# Does a stronger field protect the echo?

The electron spin of a nitrogen-vacancy centre in diamond is flipped midway between two free intervals $\tau$. $L$ is the echo signal, equal to 1 when nothing is lost. The model bath holds non-interacting $^{13}$C nuclei with a rounded nuclear moment. Those within 2 nm, which would deepen the collapse strongly, are left out.

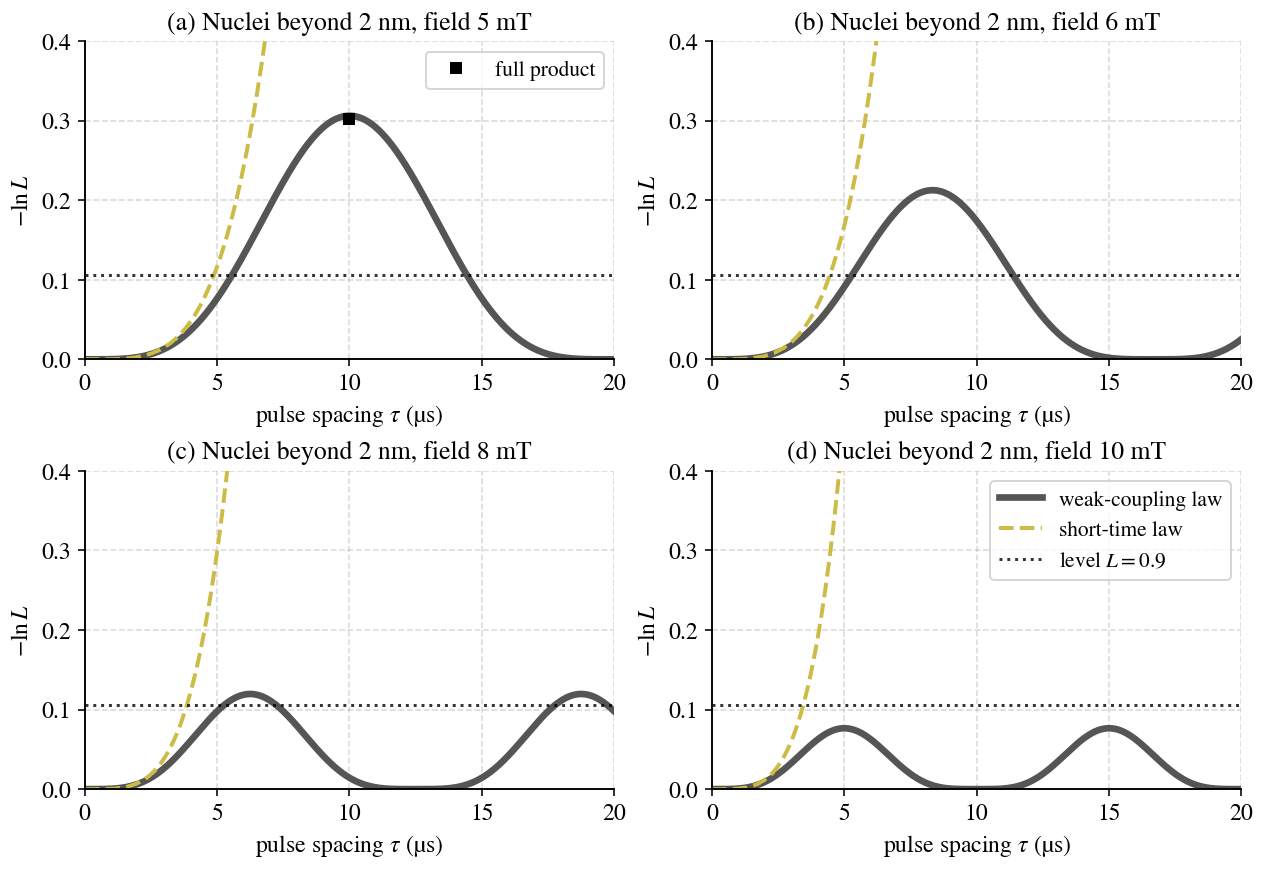

**1. Compare the solid curves in (a) and (d), first at $\tau=4$ µs, then at their first maxima. Which field costs more signal?**

The order reverses: the stronger field loses more early, but its maximum is lower. Both follow from the weak-coupling law

$$-\ln L=\frac{k}{B^2}\sin^4\frac{\pi\tau}{T_L},\qquad T_L\propto\frac1B,$$

where $B$ is the field, $T_L$ the nuclear precession period and $k$ a constant of the bath. At the maximum the sine is 1, leaving $1/B^2$. At short times $\sin^4$ contributes $B^4\tau^4$, so the loss grows as $B^2\tau^4$.

**2. Above which field does $L$ stay over 0.9 at every spacing?**

The maximum must lie below the dotted line, at $-\ln 0.9=0.105$. Panel (c) just fails. Read its peak height $h$ and scale it down to the line:

$$B^*=8\ \text{mT}\,\sqrt{h/0.105}\approx8.5\ \text{mT}.$$

**3. The dashed curve crosses the dotted line even in (d). What does it miss?**

It replaces the sine by its angle, which grows without limit. The sine turns back because the nuclei precess: after a full period $T_L$ they have returned, and the loss is zero again.

**4. A second sample has twice the density of $^{13}$C, again only beyond 2 nm. What field does it need?**

Small losses from separate nuclei add in $-\ln L$, so $k$ doubles on average. Keeping $k/B^2$ fixed requires $B^*$ to grow by $\sqrt2$, to about 12 mT. Doubling every coupling instead would quadruple $k$ and double the required field.